\paragraph{The premises.}
Silicon with a uniform dopant concentration $C_b$ is covered by an oxide that contains no dopant. From $t=0$ it is held at constant temperature in an inert ambient, which neither grows nor removes oxide. The quantity sought is the dopant concentration on the silicon side of the interface. The coordinate $x$ is normal to the planar interface and points into the silicon. Concentrations count dopant atoms per unit volume of the respective phase: $C(x,t)$ in the silicon, $x>0$, and $C_o(x,t)$ in the oxide, $x<0$. The premises are these.
\begin{itemize}
\item[(P1)] The interface stays at $x=0$, neither solid moves, and the concentrations do not vary along the interface.
\item[(P2)] In each phase all the dopant is mobile and obeys Fick's law with a constant positive diffusivity, $D$ in the silicon and $D_o$ in the oxide. There is no drift and no reaction.
\item[(P3)] The interface neither stores, creates nor removes dopant.
\item[(P4)] The dopant is an ideal dilute solute in each phase, and for $t>0$ the two sides of the interface are in equilibrium with each other.
\item[(P5)] Each phase fills a half-space and keeps its initial concentration far from the interface.
\end{itemize}
Fick's law and conservation of dopant within each phase give
\begin{equation}
\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2}\quad(x>0),
\qquad
\frac{\partial C_o}{\partial t}=D_o\,\frac{\partial^2 C_o}{\partial x^2}\quad(x<0),
\label{eq:diff}
\end{equation}
with the initial and distant values
\begin{equation}
C(x,0)=C(\infty,t)=C_b,\qquad C_o(x,0)=C_o(-\infty,t)=0 .
\label{eq:init}
\end{equation}
The two conditions at $x=0$ that complete the problem follow from (P4) and (P3).

\paragraph{What is continuous at the interface, and which way $m$ points.}
Local equilibrium equates the chemical potentials of the dopant on the two sides. For ideal dilute solutions these are $\mu=\mu^\circ+k_BT\ln(C/C^\circ)$ and $\mu_o=\mu_o^\circ+k_BT\ln(C_o/C^\circ)$. Here $k_B$ is Boltzmann's constant, $T$ the absolute temperature and $C^\circ$ a common reference concentration, and the standard potentials $\mu^\circ$ and $\mu_o^\circ$ are independent of concentration. Setting $\mu=\mu_o$ at $x=0$ gives
\begin{equation}
C(0,t)=m\,C_o(0,t),\qquad
m=\exp\!\left(\frac{\mu_o^\circ-\mu^\circ}{k_BT}\right).
\label{eq:seg}
\end{equation}
This fixes the convention: the segregation coefficient $m$ is the silicon-side concentration divided by the oxide-side concentration. It is positive, it is constant at constant temperature, and it exceeds unity when the dopant has the lower standard potential in silicon. The concentration therefore jumps at the interface unless $m=1$.

\paragraph{Why the flux does not jump.}
Take a slab $-a<x<a$ around the interface. The dopant it holds per unit area changes at the rate $D\,\partial_xC(a,t)-D_o\,\partial_xC_o(-a,t)$. By (P1) and (P3) this content consists of two volume integrals with fixed limits and no interfacial term, so at any $t>0$ its rate of change tends to zero with $a$. Hence
\begin{equation}
J(t)\equiv D\,\partial_xC(0,t)=D_o\,\partial_xC_o(0,t).
\label{eq:flux}
\end{equation}
The Fick flux along $+x$ is $-D\,\partial_xC$, so $J$ is counted positive when dopant passes from the silicon into the oxide.

\paragraph{Why there is at most one solution.}
We admit solutions whose departures from the initial values, together with their $x$-derivatives, are square-integrable and vanish at large $|x|$, and whose departures tend to zero in the mean square as $t\to0$. Let $u$ in the silicon and $u_o$ in the oxide be the difference of two such solutions. This difference obeys Eqs.~\eqref{eq:diff}, \eqref{eq:seg} and \eqref{eq:flux} with zero initial values. Define
\begin{equation}
E(t)=\int_0^\infty u^2\,dx+m\int_{-\infty}^0u_o^2\,dx .
\end{equation}
Differentiating, inserting Eq.~\eqref{eq:diff} and integrating by parts gives
\begin{equation}
\begin{split}
\frac{dE}{dt}={}&-2D\int_0^\infty(\partial_xu)^2dx-2mD_o\int_{-\infty}^0(\partial_xu_o)^2dx\\
&+2\bigl[m\,u_o\,D_o\,\partial_xu_o-u\,D\,\partial_xu\bigr]_{x=0}.
\end{split}
\end{equation}
The bracket vanishes, because $u=mu_o$ and $D\,\partial_xu=D_o\,\partial_xu_o$ at the interface; the weight $m$ in $E$ was chosen for this purpose. Thus $E$ starts at zero, cannot increase and cannot be negative. It stays zero, and the two solutions coincide.

\paragraph{Why the interface concentration is constant.}
For any $\kappa>0$, replace $x$ by $\kappa x$ and $t$ by $\kappa^2t$ in a solution. Both sides of each diffusion equation acquire the factor $\kappa^2$, both sides of the flux condition acquire the factor $\kappa$, and Eqs.~\eqref{eq:init} and \eqref{eq:seg} are unchanged. The half-spaces of (P5) map onto themselves. The rescaled functions therefore solve the same problem, and uniqueness requires
\begin{equation}
C(x,t)=C(\kappa x,\kappa^2t),\qquad C_o(x,t)=C_o(\kappa x,\kappa^2t).
\end{equation}
At $x=0$ this says that $C(0,t)$ takes the same value at all positive times. Call that value $C_s$; by Eq.~\eqref{eq:seg} the oxide side has the constant value $C_s/m$. Choosing $\kappa$ so that $\kappa^2t$ is a fixed time shows further that each profile depends on $x$ and $t$ through $x/\sqrt t$.

\paragraph{Where the error functions come from.}
Define the diffusion lengths $\ell=\sqrt{Dt}$ and $\ell_o=\sqrt{D_ot}$. In the silicon put $C=f(\eta)$ with $\eta=x/(2\ell)$. Then $\partial_tC=-\eta f'/(2t)$ and $D\,\partial_x^2C=f''/(4t)$, so that
\begin{equation}
f''+2\eta f'=0,\qquad f'\propto e^{-\eta^2}.
\end{equation}
A second integration gives a constant plus a multiple of
$\operatorname{erf}\eta=(2/\sqrt\pi)\int_0^\eta e^{-w^2}dw$, which rises from $0$ at $\eta=0$ to $1$ at infinity. The same steps apply in the oxide with the variable $-x/(2\ell_o)$, which is positive there. With $\operatorname{erfc}=1-\operatorname{erf}$, the profiles that take the required values at the interface and far from it are
\begin{equation}
C=C_s+(C_b-C_s)\operatorname{erf}\frac{x}{2\ell},
\qquad
C_o=\frac{C_s}{m}\operatorname{erfc}\frac{-x}{2\ell_o}.
\label{eq:prof}
\end{equation}
At fixed $x\neq0$ both arguments tend to infinity as $t\to0$, so the initial values are met as well. The squared departures from the initial values have integrals proportional to $\sqrt t$, which places these profiles in the admitted class.

\paragraph{The step that fixes $C_s$.}
The flux condition remains to be imposed. The slope of $\operatorname{erf}$ at the origin is $2/\sqrt\pi$. In the oxide the minus sign in the definition of $\operatorname{erfc}$ cancels the one in its argument, so both gradients are positive, and Eq.~\eqref{eq:flux} reads
\begin{equation}
(C_b-C_s)\sqrt{\frac{D}{\pi t}}=\frac{C_s}{m}\sqrt{\frac{D_o}{\pi t}} .
\label{eq:match}
\end{equation}
The factor $t^{-1/2}$ is common to both sides, so one value of $C_s$ satisfies the condition at every positive time. Division by $\sqrt{D/(\pi t)}$ gives $C_b-C_s=rC_s$, where
\begin{equation}
r=\frac1m\sqrt{\frac{D_o}{D}} .
\label{eq:r}
\end{equation}
Under (P1)--(P5) the interface concentration in the silicon is therefore
\begin{equation}
\boxed{\,C_s=\frac{C_b}{1+r}=\frac{C_b}{1+\dfrac1m\sqrt{D_o/D}}\,}
\label{eq:result}
\end{equation}
and its drop below the bulk value is
\begin{equation}
\Delta\equiv C_b-C_s=rC_s=\frac{r}{1+r}\,C_b .
\label{eq:drop}
\end{equation}

\paragraph{Why a square root of the diffusivities appears.}
Integration by parts gives $\int_0^\infty\operatorname{erfc}\eta\,d\eta=(2/\sqrt\pi)\int_0^\infty\eta\,e^{-\eta^2}d\eta=1/\sqrt\pi$. The dose per unit area lost by the silicon and the dose gained by the oxide are then
\begin{equation}
Q=\int_0^\infty(C_b-C)\,dx=\frac{2\ell\,\Delta}{\sqrt\pi},
\qquad
Q_o=\int_{-\infty}^0C_o\,dx=\frac{2\ell_o}{\sqrt\pi}\,\frac{C_s}{m}.
\label{eq:dose}
\end{equation}
Equating them gives $\Delta/C_s=\ell_o/(m\ell)=r$, which is Eq.~\eqref{eq:result} again. Each dose is a height times a width, and the widths grow as the square roots of the diffusivities. Their ratio $\ell_o/\ell$ is independent of time, so both layers widen while their heights stay fixed. A constant $C_s$ thus goes together with a continuing transfer: $Q$ grows as $\sqrt t$, and $J=dQ/dt=\Delta\sqrt{D/(\pi t)}$ is positive.

\paragraph{Why $m>1$ produces no pile-up.}
Since $r>0$, Eq.~\eqref{eq:result} gives $0<C_s<C_b$ for every positive $m$, and the silicon profile in Eq.~\eqref{eq:prof} rises monotonically from $C_s$ to $C_b$. An initially undoped static oxide therefore depletes the silicon, whichever phase the dopant prefers. As $r\to0$, $C_s\to C_b$ and the oxide acts as a seal. As $r\to\infty$, $C_s\to0$ and it acts as a perfect sink. The oxide enters the silicon profile through $r$, so two oxides with equal $\sqrt{D_o}/m$ produce the same profile in the silicon.

\paragraph{How a finite oxide thickness enters.}
Keep (P1)--(P4) and the silicon half-space, but let the oxide occupy $-L<x<0$. A condition is now needed at its outer surface. We treat a sealed surface, $\partial_xC_o(-L,t)=0$, labelled $\sigma=+1$, and a surface from which all arriving dopant escapes, $C_o(-L,t)=0$, labelled $\sigma=-1$. The length $L$ is not preserved by the rescaling used above, so $C(0,t)$ has to be calculated anew. The symbols $C_s$ and $\Delta$ keep the values of Eqs.~\eqref{eq:result} and \eqref{eq:drop}.

Let a tilde denote the Laplace transform, $\tilde C=\int_0^\infty e^{-pt}C\,dt$ with $p>0$, and write $\tilde C_i$ for the transform of $C(0,t)$. Equation~\eqref{eq:diff} becomes $p\tilde C-C_b=D\,\partial_x^2\tilde C$ and $p\tilde C_o=D_o\,\partial_x^2\tilde C_o$. With $q=\sqrt{p/D_o}$ and $z=e^{-2qL}$, the solutions that are bounded in the silicon and obey Eq.~\eqref{eq:seg} and the outer condition are
\begin{equation}
\begin{split}
\tilde C&=\frac{C_b}{p}+\Bigl(\tilde C_i-\frac{C_b}{p}\Bigr)e^{-x\sqrt{p/D}},\\
\tilde C_o&=\frac{\tilde C_i}{m}\,\frac{e^{qx}+\sigma e^{-q(x+2L)}}{1+\sigma z}.
\end{split}
\label{eq:lap}
\end{equation}
At $x=-L$ the two exponentials in $\tilde C_o$ are equal, so the slope vanishes there for $\sigma=+1$ and the value for $\sigma=-1$. The flux condition, divided by $\sqrt{Dp}$, becomes
\begin{equation}
\frac{C_b}{p}-\tilde C_i=r\,\tilde C_i\,\frac{1-\sigma z}{1+\sigma z}.
\end{equation}
Introduce $\rho=(1-r)/(1+r)$, for which $|\rho|<1$. Solving for $\tilde C_i$ and expanding in a geometric series, which converges because $0<z<1$, gives
\begin{equation}
\tilde C_i=\frac{C_s}{p}\,\frac{1+\sigma z}{1+\rho\sigma z}
=\frac{C_s}{p}\Bigl[1+(1-\rho)\sum_{n=1}^\infty\sigma^n(-\rho)^{n-1}z^n\Bigr].
\end{equation}
For $b>0$, $e^{-b\sqrt p}/p$ is the transform of $\operatorname{erfc}[b/(2\sqrt t)]$. With $b=2nL/\sqrt{D_o}$, the term $z^n/p$ therefore inverts to $\operatorname{erfc}(n\lambda)$, where $\lambda=L/\ell_o$. Termwise inversion is justified because the resulting series is dominated, uniformly in $t$, by $\sum|\rho|^{n-1}$. Using $(1-\rho)C_s=2\Delta/(1+r)$, we find
\begin{equation}
\varepsilon_L\equiv\frac{C(0,t)-C_s}{\Delta}
=\frac{2}{1+r}\sum_{n=1}^\infty\sigma^n(-\rho)^{n-1}\operatorname{erfc}(n\lambda).
\label{eq:series}
\end{equation}
The deviation is measured against the drop $\Delta$, so that a small $\varepsilon_L$ means that the depletion itself is given correctly, even when $C_s$ is close to $C_b$.

\paragraph{What ``thick'' means.}
Shifting the integration variable in the definition of $\operatorname{erfc}$ gives, for $y>0$,
\begin{equation}
g(y)\equiv e^{y^2}\operatorname{erfc}y=\frac{2}{\sqrt\pi}\int_0^\infty e^{-w^2-2yw}\,dw<\frac{1}{\sqrt\pi\,y},
\label{eq:g}
\end{equation}
where the inequality follows on replacing $e^{-w^2}$ by $1$. The integral shows that $g$ decreases with $y$, so $\operatorname{erfc}(n\lambda)\le e^{-(n^2-1)\lambda^2}\operatorname{erfc}\lambda$. Also $n^2-1\ge3(n-1)$ for every positive integer $n$. The series~\eqref{eq:series} is thus bounded by a geometric one, and for either outer condition
\begin{equation}
|\varepsilon_L|\le\frac{2\operatorname{erfc}\lambda}{(1+r)\bigl(1-|\rho|\,e^{-3\lambda^2}\bigr)} .
\label{eq:bound}
\end{equation}
The right side decreases with $\lambda$, and by Eq.~\eqref{eq:g} it falls faster than $e^{-\lambda^2}$ at large $\lambda$. Equation~\eqref{eq:result} therefore holds, within this bound, while $\sqrt{D_ot}\ll L$. The length to be compared with $L$ is the diffusion length in the oxide.

In the opposite limit, $\lambda\to0$, each $\operatorname{erfc}$ tends to $1$ and the series sums to $\varepsilon_L=2\sigma/[(1+r)(1+\rho\sigma)]$. For the sealed surface this equals $1$, so $C(0,t)$ returns to $C_b$. For the absorbing surface it equals $-1/r$, so $C(0,t)$ falls to zero. The value $C_s$ is the plateau that both cases share before the outer surface takes effect.

\paragraph{What happens at the first instant.}
The initial values $C_b$ and $0$ violate Eq.~\eqref{eq:seg}. Under (P4) the interface value consequently jumps from $C_b$ to $C_s$ at $t=0$, and $J$ diverges as $t^{-1/2}$. To resolve the jump, return to two half-spaces and replace interface equilibrium by a linear transfer law with a constant coefficient $h>0$, which has the dimension of a velocity:
\begin{equation}
J=h\,\bigl[C(0,t)-m\,C_o(0,t)\bigr].
\label{eq:rate}
\end{equation}
This flux vanishes when Eq.~\eqref{eq:seg} is satisfied. The transformed departures from the initial values decay as $e^{-x\sqrt{p/D}}$ in the silicon and as $e^{qx}$ in the oxide, so Eq.~\eqref{eq:flux} gives $\tilde J=\sqrt{Dp}\,(C_b/p-\tilde C_i)=\sqrt{D_op}\,\tilde C_o(0,p)$. Eliminating both interface values from the transform of Eq.~\eqref{eq:rate} leaves
\begin{equation}
\tilde J\left(\frac1h+\frac{1}{\sqrt{Dp}}+\frac{m}{\sqrt{D_op}}\right)=\frac{C_b}{p}.
\end{equation}
Since $m/\sqrt{D_o}=1/(r\sqrt D)$, it follows that
\begin{equation}
\frac{C_b}{p}-\tilde C_i=\frac{\Delta}{p\,(1+\sqrt{p\tau})},
\qquad
\tau=\frac{D}{h^2}\left(\frac{r}{1+r}\right)^2 .
\label{eq:tau}
\end{equation}
The function $1/[p(1+\sqrt{p\tau})]$ is the transform of $1-g(\sqrt{t/\tau})$. Inverting and using Eq.~\eqref{eq:g}, we obtain
\begin{equation}
\varepsilon_h\equiv\frac{C(0,t)-C_s}{\Delta}=g\bigl(\sqrt{t/\tau}\bigr)<\sqrt{\frac{\tau}{\pi t}} .
\label{eq:epsh}
\end{equation}
Because $g(0)=1$, the interface concentration now starts at $C_b$ and falls continuously towards $C_s$. The coefficient $h$ sets the time scale of this approach and leaves its limit unchanged. Local equilibrium may thus be imposed, within the bound~\eqref{eq:epsh}, for $t\gg\tau$. The two conditions $t\gg\tau$ and $t\ll L^2/D_o$ have each been derived by relaxing one premise and keeping the others.

\paragraph{A model of arsenic under a thick oxide at $1200\,^\circ\mathrm{C}$.}
Take silicon doped with arsenic to $C_b=10^{18}\ \mathrm{cm^{-3}}$, under an undoped oxide of thickness $L=500\ \mathrm{nm}$, annealed for $t=3600\ \mathrm{s}$. The model adopts (P1)--(P4) with the following assumed parameters for this temperature: $D=2 \times 10^{-13}\ \mathrm{cm^2/s}$, $D_o=2 \times 10^{-16}\ \mathrm{cm^2/s}$ and $m=10$. All the results below are those of the model.

The diffusion lengths are $\ell=268\ \mathrm{nm}$ and $\ell_o=8.49\ \mathrm{nm}$. Equations~\eqref{eq:r} and \eqref{eq:result} give
\begin{equation}
r=0.00316,\qquad C_s=9.968 \times 10^{17}\ \mathrm{cm^{-3}} .
\end{equation}
The silicon side lies below the bulk value by $\Delta=3.15 \times 10^{15}\ \mathrm{cm^{-3}}$, or $0.315$ percent, and the oxide side has $C_s/m=9.97 \times 10^{16}\ \mathrm{cm^{-3}}$. By Eq.~\eqref{eq:dose} the anneal transfers $Q=9.54 \times 10^{10}\ \mathrm{cm^{-2}}$ to the oxide.

At the end of the anneal $\lambda=58.9$. This ratio stays above $2$ until $t=L^2/(4D_o)=3.12 \times 10^{6}\ \mathrm{s}$, and up to that time Eq.~\eqref{eq:bound} limits the effect of the outer surface to $0.933$ percent of $\Delta$. If interface equilibrium is replaced by Eq.~\eqref{eq:rate} with an assumed $h=10^{-7}\ \mathrm{cm/s}$, then $\tau=1.99 \times 10^{-4}\ \mathrm{s}$, and Eq.~\eqref{eq:epsh} limits the deviation at the end of the anneal to $0.0133$ percent of $\Delta$. Each of the two corrections therefore changes the final drop $C_b-C(0,t)$ by less than one percent of the value given by Eq.~\eqref{eq:drop}.

Over what range of annealing times does the interface concentration keep the value $C_s$? The figure shows the drop $C_b-C(0,t)$ in units of $\Delta$ for the same $D$, $D_o$ and $m$, from Eq.~\eqref{eq:epsh} with $h=10^{-7}\ \mathrm{cm/s}$ and, separately, from Eq.~\eqref{eq:series} with $L=500\ \mathrm{nm}$. The drop builds up around $t=\tau$, stays on the plateau at $1$ for many decades that include the anneal of $3600\ \mathrm{s}$, and leaves it only near $t=L^2/(4D_o)$, beyond which it falls towards zero for a sealed outer surface and grows for an absorbing one.

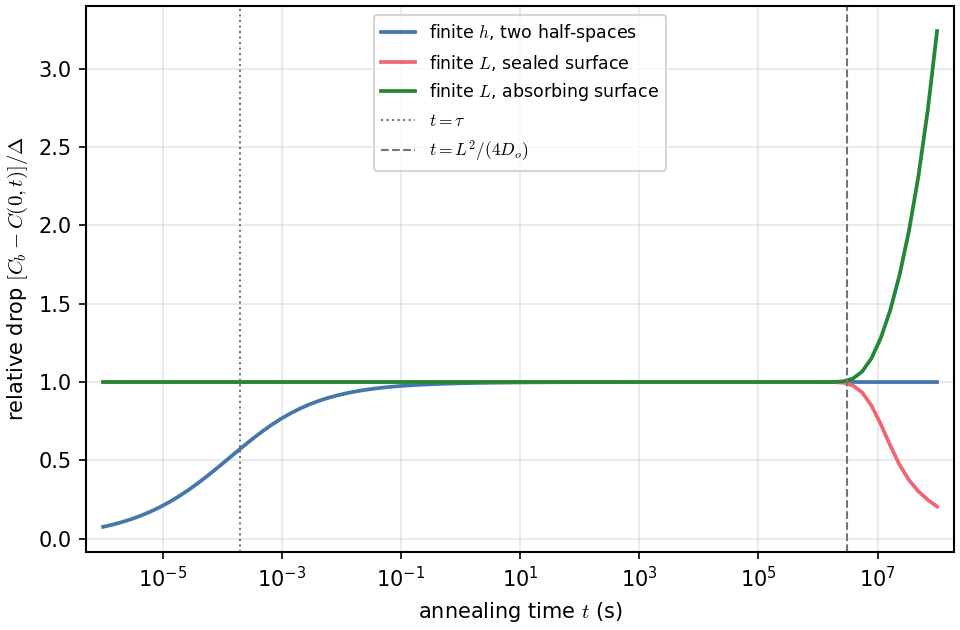

